Dear colleague,

Whether a Jahn–Teller octahedron in an orbital doublet E prefers two long bonds or two short ones is decided, to first order, by a single energy β, to which the quadratic vibronic coupling and the cubic anharmonicity both contribute. I derive β below, find where the two contributions cancel and what is left there, and finish with numbers for a model AgF₆ octahedron.

1. Premises and coordinates

I take a metal ion at the centre of a regular octahedron of six identical ligands, with four premises.

(a) The electronic state is an orbital doublet of symmetry E. Other electronic states and spin–orbit coupling are left out, so the electronic Hamiltonian is a real symmetric two-by-two matrix in a basis that does not depend on the distortion.

(b) The doublet couples to one pair of even stretching coordinates of symmetry e. All other coordinates, the mean bond length among them, are held fixed, and the surroundings exert no field that lowers the octahedral symmetry.

(c) The matrix is a polynomial in the two coordinates, with the terms specified in section 2.

(d) Shapes and barriers refer to the eigenvalues of this matrix at fixed nuclei, the Born–Oppenheimer sheets. They include no nuclear kinetic or zero-point energy.

Let d₁, d₂ and d₃ be the changes in length of each of the two bonds along x, y and z. A positive value means a longer bond, and premise (b) gives d₁ + d₂ + d₃ = 0. I define the two coordinates and their polar form by

Qθ = (2d₃ − d₁ − d₂)/√3 = ρ cos φ,   Qε = d₁ − d₂ = ρ sin φ.   (1)

Solving for the bond changes gives

d₁ = (ρ/√3) cos(φ − 2π/3),
d₂ = (ρ/√3) cos(φ + 2π/3),
d₃ = (ρ/√3) cos φ.   (2)

At φ = 0 the two bonds along z are longer by ρ/√3 and the other four are shorter by half as much. The angles 2π/3 and 4π/3 give the same shape along x and y. At φ = π, π/3 and 5π/3 the signs are reversed. Thus cos 3φ = +1 marks the three elongated octahedra and cos 3φ = −1 the three compressed ones.

We shall need the sums of squares and cubes over all six bonds. Use cos²x = (1 + cos 2x)/2 and cos³x = (3 cos x + cos 3x)/4. Over the three angles in (2), the terms cos x and cos 2x each sum to zero, while each cos 3x equals cos 3φ. Hence

Σ d² = ρ²,   Σ d³ = ρ³ cos 3φ/(2√3).   (3)

2. The terms that symmetry allows

Let the basis states |θ⟩ and |ε⟩ transform as (2z² − x² − y²)/√3 and x² − y², that is, like Qθ and Qε. With the Pauli matrices σz and σx in this basis, any real symmetric matrix can be written as

V = S·1 + (Re W) σz − (Im W) σx,   (4)

with S real and W complex. Put Q = Qθ + iQε = ρ exp(iφ). The operations of the octahedron act on the coordinates and on the doublet by permuting the three axes, so it suffices to impose invariance under one cyclic permutation and one exchange.

The cyclic permutation turns both pairs through 2π/3 and multiplies Q by ω = exp(2πi/3). Turning a traceless matrix pσz + qσx through an angle γ multiplies p + iq by exp(2iγ). Since W = p − iq, it is multiplied by exp(−4πi/3) = ω. Invariance therefore requires S(ωQ) = S(Q) and W(ωQ) = ωW(Q). A monomial Qᵐ(Q*)ⁿ can appear in S if m − n is a multiple of 3, and in W if m − n − 1 is a multiple of 3.

The exchange of x and y reverses Qε and |ε⟩. It requires S(Q*) = S(Q) and W(Q*) = W(Q)*, which makes all the coefficients real. With the energy of the regular octahedron as zero, the general form through third degree is

S = ½Kρ² + Aρ³ cos 3φ,
W = Fρ exp(iφ) + Gρ² exp(−2iφ) + Lρ³ exp(iφ).   (5)

Here K > 0 is the force constant, F the linear coupling, G the quadratic coupling and A the cubic anharmonicity. The cubic coupling L has the same phase as the linear term. To first order it adds Lρ³ to |W| for F > 0, independently of φ, and so does not warp the sheets at that order. My model is (5) with L = 0 and no terms of higher degree. Its matrix is

V = (½Kρ² + Aρ³ cos 3φ)·1 + (Fρ cos φ + Gρ² cos 2φ) σz + (−Fρ sin φ + Gρ² sin 2φ) σx.   (6)

I take F > 0. This loses no case with nonzero linear coupling, because the change of basis from (|θ⟩, |ε⟩) to (|ε⟩, −|θ⟩) reverses both σz and σx. It reverses F and G together and leaves K and A alone. If your F is negative, use |F| and −G in what follows.

3. The two sheets and the trough

The traceless part of (4) has the eigenvalues ±|W|. Taking the factor ρ exp(iφ) out of W leaves F + Gρ exp(−3iφ), so the sheets are

V± = ½Kρ² + Aρ³ cos 3φ ± ρ √(F² + 2FGρ cos 3φ + G²ρ²).   (7)

This fixes the meaning of the signs. At a given ρ, a positive G widens the gap at the elongated shapes, and a positive A raises both sheets there.

Because A multiplies the unit matrix, it changes neither the gap nor the eigenvectors at a given geometry. It also leaves the conical intersections where they are. These are the zeros of W: one at ρ = 0 and, for nonzero G, three at ρ = F/|G| with cos 3φ opposite in sign to G. I work inside this outer radius, at |G|ρ < F.

For G = A = 0 the lower sheet is ½Kρ² − Fρ. It has a circular trough of radius ρ₀ and depth E₀,

ρ₀ = F/K,   E₀ = ½F²/K = ½Kρ₀².   (8)

To see what must be small for G and A to be perturbations, measure lengths in ρ₀ and energies in Kρ₀² = 2E₀. Define

r = ρ/ρ₀,   c = cos 3φ,   g = G/K,   a = Aρ₀/K.

The lower sheet, v = V₋/(Kρ₀²), becomes

v = ½r² + a r³c − r √(1 + 2grc + g²r²).   (9)

The expansions below assume |g| ≪ 1 and |a| ≪ 1. I count both as first order and write O(n) for terms of degree n and higher in them.

For nonzero A the cubic polynomial is unbounded below at large ρ, so by a minimum I mean a local minimum in the trough. At g = a = 0 the radial curvature at r = 1 is positive. The implicit function theorem then gives, for small g and a, one radial minimum near r = 1 at each φ, depending smoothly on g and a. I call its energy U(φ), the floor of the trough.

4. The warping to first order

The expression under the root in (9) equals (1 + grc)² + g²r²(1 − c²). For |g|r < 1 the root can therefore be expanded as

1 + grc + g²r²(1 − c²)/[2(1 + grc)] + O(4).

Expanding the denominator too, and sorting by order, gives v = v₀ + v₁ + v₂ + v₃ + O(4), with

v₀ = −½ + ½(r − 1)²,
v₁ = (a r³ − g r²) c,
v₂ = −½ g²r³ (1 − c²),
v₃ = ½ g³r⁴ c (1 − c²).   (10)

Put r = 1 + x, and let a prime denote a radial derivative taken at r = 1. To first order the condition for a radial minimum is x + v₁′ = 0, where v₁′ = (3a − 2g)c. The first-order shift of the floor is thus

x₁ = (2g − 3a) cos 3φ.   (11)

This shift does not affect the energy at first order. The term v₀ is stationary at r = 1 and changes by ½x₁², and v₁ changes by v₁′x₁; both changes are of second order. The first-order energy is therefore v₁ at r = 1, which is (a − g)c. Multiplying by Kρ₀² gives the main result:

U(φ) = −E₀ − β cos 3φ + Kρ₀²·O(2),
β = Kρ₀²(g − a) = Gρ₀² − Aρ₀³.   (12)

The two contributions have opposite signs for a reason visible in (7). The coupling G enters through the splitting, which is subtracted on the lower sheet, whereas A enters through the mean of the two sheets.

For nonzero β, the first-order floor has the slope 3β sin 3φ, which vanishes at the six elongated and compressed shapes. Its curvature is 9β cos 3φ. The radial curvature is positive throughout, so we obtain:

If β > 0, the three elongated octahedra are minima and the three compressed ones are saddle points.

If β < 0, the three compressed octahedra are minima and the three elongated ones are saddle points.

The minima lie at −E₀ − |β| and the saddles at −E₀ + |β|. Any path within the trough from one minimum to another must cross the ray of a saddle, and on that ray its energy is at least that of the floor. The path along the floor rises no higher than this. To first order, therefore,

barrier = 2|β| = 2ρ₀² |G − Aρ₀|.   (13)

5. Cooperation and cancellation

Since β = ρ₀²(G − Aρ₀), the two terms cooperate when G and A have opposite signs. Positive G with negative A gives elongation at every ρ₀, and negative G with positive A gives compression.

When G and A have the same sign they compete, and the first-order warping vanishes at

ρ₀ = G/A,   that is, at FA = KG.   (14)

The radius ρ₀ = F/K is a property of the complex, so (14) is a condition on its four constants. For ρ₀ < G/A the quadratic coupling prevails, and for ρ₀ > G/A the anharmonicity does. If both constants are negative, a small trough favours compression and a large one elongation. If both are positive, the order is reversed.

A bond model gives A a definite sign. Suppose that S is the sum of six Morse potentials D[1 − exp(−αd)]², with D and α positive, kept through third degree. Each bond contributes Dα²d² − Dα³d³. Summing with (3) and comparing with (5) gives

K = 2Dα²,   A = −Kα/(4√3).   (15)

In this model A is negative and favours elongation. The two bonds that change most are the ones that are stretched in the elongated shape, and a Morse bond costs less to stretch than to shorten by the same amount. Compression then requires, at first order, a negative G with |G| > |A|ρ₀.

6. What survives the cancellation

Where β vanishes, the higher orders decide the shape of the floor, so I carry the expansion two steps further. Write U/(Kρ₀²) = −½ + (a − g)c + u₂ + u₃ + O(4).

The second-order terms are ½x₁² + v₁′x₁ + v₂, with v₂ taken at r = 1. Since x₁ = −v₁′, they sum to

u₂ = −½(3a − 2g)²c² − ½g²(1 − c²).   (16)

The first part is the energy gained by radial relaxation. The second comes from the part of the quadratic coupling that is out of phase with the linear coupling in W. Now use c² = (1 + cos 6φ)/2 and the factorisation (3a − 2g)² − g² = 3(g − a)(g − 3a). Through second order,

U = −E₀ − ½E₀[(3a − 2g)² + g²] − β[cos 3φ + ¾(g − 3a) cos 6φ].   (17)

This has three consequences. First, cos 6φ equals 1 at both the elongated and the compressed shapes, so their energy difference has no second-order correction. Second, the derivative of (17) with respect to c is −β[1 + 3(g − 3a)c]. For nonzero β and 3|g − 3a| < 1 it keeps one sign, so (17) has the same minima and saddles as (12). Third, the sixfold term is itself proportional to β. At ρ₀ = G/A the floor is flat through second order.

For the third order, put x = x₁ + x₂, where x₂ is the second-order shift. The third-order terms are

(x₁ + v₁′)x₂ + ½v₁″x₁² + v₂′x₁ + v₃.

The first bracket vanishes, so x₂ is not needed. From (10), v₁″ = (6a − 2g)c and v₂′ = −(3/2)g²(1 − c²). Inserting these, together with (11) and v₃ at r = 1, gives

u₃ = (3a − g)(3a − 2g)²c³ + ½g²(9a − 5g) c(1 − c²).   (18)

At a = g the two coefficients are both 2g³, the terms in c³ cancel, and u₃ = 2g³c. At ρ₀ = G/A the floor through third order is thus

U = −E₀(1 + g²) + 4E₀g³ cos 3φ.   (19)

A threefold warping remains, with the barrier 8E₀|g|³. This is 2g² times the first-order barrier 4E₀|g| that G would produce by itself. For negative g it favours elongation.

To follow the preference through the cancellation, define the signed difference

Δ = U(compressed) − U(elongated),

which is positive when elongation is favoured. On these rays c = s, with s = +1 for elongation and s = −1 for compression. The root in (9) is then 1 + sgr, and

v = ½(1 − 2sg)r² − r + s a r³.   (20)

Reversing s is the same as reversing both g and a, so all even orders drop out of Δ. Equations (12) and (18) give

Δ = 2β − 4E₀(3a − g)(3a − 2g)² + E₀·O(5).   (21)

Through third order, the sign of β therefore gives the favoured shape as long as |g − a| exceeds |3a − g|(3a − 2g)².

The two shapes have equal energy when g − a = (3a − g)(3a − 2g)² + O(5). The right side is of third order, so we may put a = g in it, which gives a = g − 2g³ + O(5). Since a/g = Aρ₀/G, the crossing lies at

ρ₀ = (G/A)[1 − 2g² + O(4)].   (22)

7. The two shapes without expansion

Equation (20) also lets you check the series. Its radial derivative vanishes when 3sa r² + (1 − 2sg)r − 1 = 0. The root that tends to 1 for small g and a is

rₛ = 2/[1 − 2sg + √((1 − 2sg)² + 12sa)].   (23)

The radial curvature at this root equals the square root in (23). A radial minimum therefore exists on both rays if |g| < ½ and (1 − 2sg)² + 12sa > 0 for both values of s. We also need |g|rₛ < 1, as assumed in section 3. Using the quadratic equation to eliminate the cubic term from (20) gives the energies

Uₛ = Kρ₀²[(1 − 2sg)rₛ²/6 − 2rₛ/3],   (24)

and Δ is the value for s = −1 minus the value for s = +1.

On these rays sin 3φ = 0, so the mixed derivative of v with respect to r and φ vanishes. The angular curvature is −9s ∂v/∂c, which by (9) is

∂²v/∂φ² = 9s rₛ² [g/(1 + sgrₛ) − a rₛ].   (25)

A positive value identifies a minimum and a negative value a saddle. To first order it reduces to 9s(g − a), in agreement with section 4.

8. What separates G from A

If you fit a barrier and a favoured shape with a model that omits A, equation (12) shows that the fit returns G − Aρ₀ in place of G. For competing terms with ρ₀ > G/A, the fitted constant has the opposite sign to G.

The vertical gap between the sheets gives the same combination. By (7) it is 4E₀r √(1 + 2grc + g²r²). On the floor, where r = 1 + x₁, its first-order form is 4E₀[1 + x₁ + gc]. With (11) this becomes

V₊ − V₋ = 4E₀ + 6β cos 3φ.   (26)

Although A is absent from the gap at a fixed geometry, it enters here by moving the floor. At first order, neither the barrier nor this gap separates G from A.

The size of the distortion does separate them. Let η be the difference between the elongated and compressed radii, divided by their sum. By (11), η = 2g − 3a to first order. With b = β/(2E₀) = g − a, the two relations invert to

g = 3b − η,   a = 2b − η.   (27)

At the cancellation, b = 0 and η = −g. The floor is then level through second order, while its outline in the (Qθ, Qε) plane departs from a circle at first order.

The electronic state gives g separately. Write W = |W| exp(iχ). Applying (4) to the vector with components sin(χ/2) and cos(χ/2) shows that the lower state is

|lower⟩ = sin(χ/2)|θ⟩ + cos(χ/2)|ε⟩.

The phase of W is φ plus the phase of 1 + gr exp(−3iφ). On the floor, therefore,

χ = φ − g sin 3φ + O(2).   (28)

The lower state is |ε⟩ for elongation along z and |θ⟩ for compression along z. Between the elongated and compressed shapes, its first-order departure from the linear-coupling state depends on g and not on a.

9. A model AgF₆ octahedron

I represent an AgF₆ unit of AgF₂ by an isolated octahedron obeying premises (a) to (d), with a d⁹ silver ion and one hole in the e orbitals. The states |θ⟩ and |ε⟩ are labelled by the orbital of the hole, so F > 0 puts the hole in x² − y² when the octahedron is elongated along z.

I assume K = 8 eV/Å², F = 2 eV/Å, G = −0.3 eV/Å² and a Morse parameter α = 1.5 Å⁻¹. All four are round model parameters, with G chosen negative so that the two terms compete. The results belong to this model and are not data for AgF₂.

Equation (15) gives A = −1.73 eV/Å³, and (8) gives ρ₀ = 0.250 Å and E₀ = 250 meV. The expansion parameters are g = −0.0375 and a = −0.0541. The two terms of (12) are

Gρ₀² = -18.75 meV,   −Aρ₀³ = +27.06 meV,

and their sum is β = +8.31 meV. The quadratic coupling by itself would give compressed minima, with a first-order barrier of 37.5 meV. The anharmonicity reverses the preference and leaves elongated minima, with a first-order barrier of 16.6 meV. A first-order fit without A would return a quadratic coupling of +0.133 eV/Å², opposite in sign to the G that we put in.

The unexpanded formulas confirm the assignment. Their conditions are met, and the curvature (25) is positive at the elongated shapes and negative at the compressed ones. By (23), the minima lie at ρ = 0.280 Å, where two bonds are longer by 0.162 Å and four are shorter by 0.0808 Å. The saddles lie at ρ = 0.232 Å, where two bonds are shorter by 0.134 Å and four are longer by 0.0671 Å. By (24), the saddles are 17.7 meV above the minima, so the first-order barrier is too low by 6.0 percent.

Now keep K, G and A fixed and reduce F. The first-order warping cancels at ρ₀ = G/A = 0.173 Å, which corresponds to F = 1.39 eV/Å. The table compares the starting value, this value and a smaller assumed value, F = 1 eV/Å.

F (eV/Å) | ρ₀ (Å) | 2β (meV) | Δ from (21) (meV) | Δ from (24) (meV)
2.00 | 0.250 | 16.6 | 17.6 | 17.7
1.39 | 0.173 | 0 | 0.0506 | 0.0523
1.00 | 0.125 | −2.61 | −2.61 | −2.61

In the last row β is negative, and (25) confirms that the minima are now the compressed octahedra. In the middle row the remaining preference for elongation is the one predicted by (19), and the elongated and compressed radii still differ by 0.0134 Å.

Solving Δ = 0 with (24) puts the crossing at ρ₀ = 0.1727 Å, against 0.1727 Å from (22) and 0.1732 Å from the first-order rule. Even there the floor is not level: minimising (9) along the ray φ = π/6 gives an energy 9.7 × 10⁻⁴ meV above that of the two degenerate shapes. For this model, the rule ρ₀ = G/A locates the change from compression to elongation with an error of 0.28 percent.

The unexpanded Δ from (24) is compared in the figure with the first-order value 2β and the third-order form (21), as F varies at fixed K = 8 eV/Å², G = −0.3 eV/Å² and A = −1.73 eV/Å³. All three curves change sign close to F = 1.39 eV/Å, where ρ₀ = G/A, with compression favoured below the crossing and elongation above it. At larger F the first-order value falls increasingly short, while the third-order form stays close to the unexpanded result.

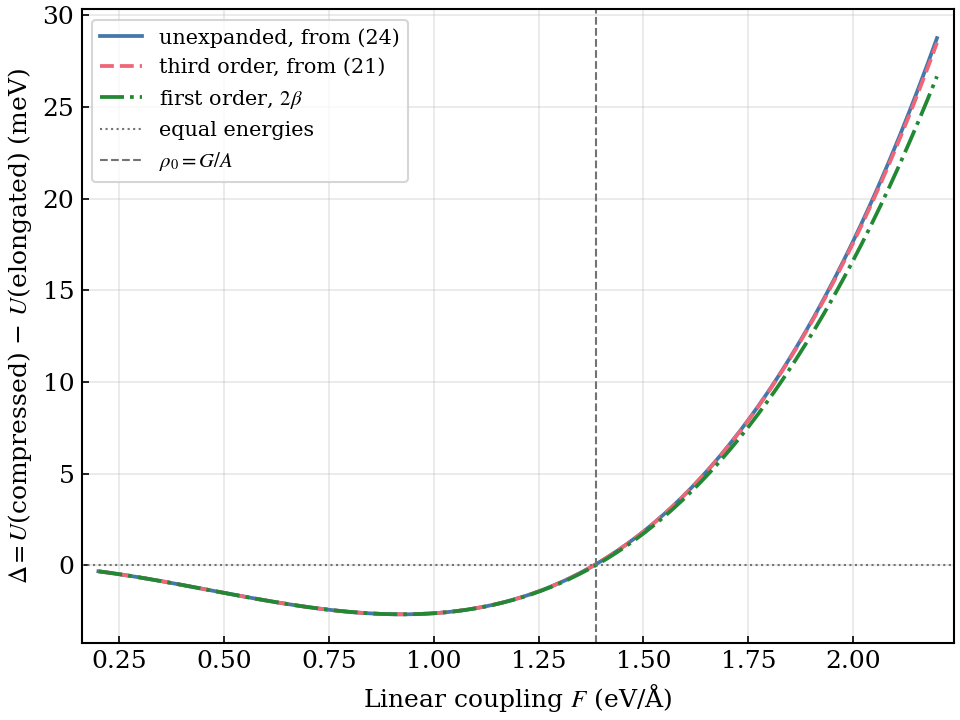

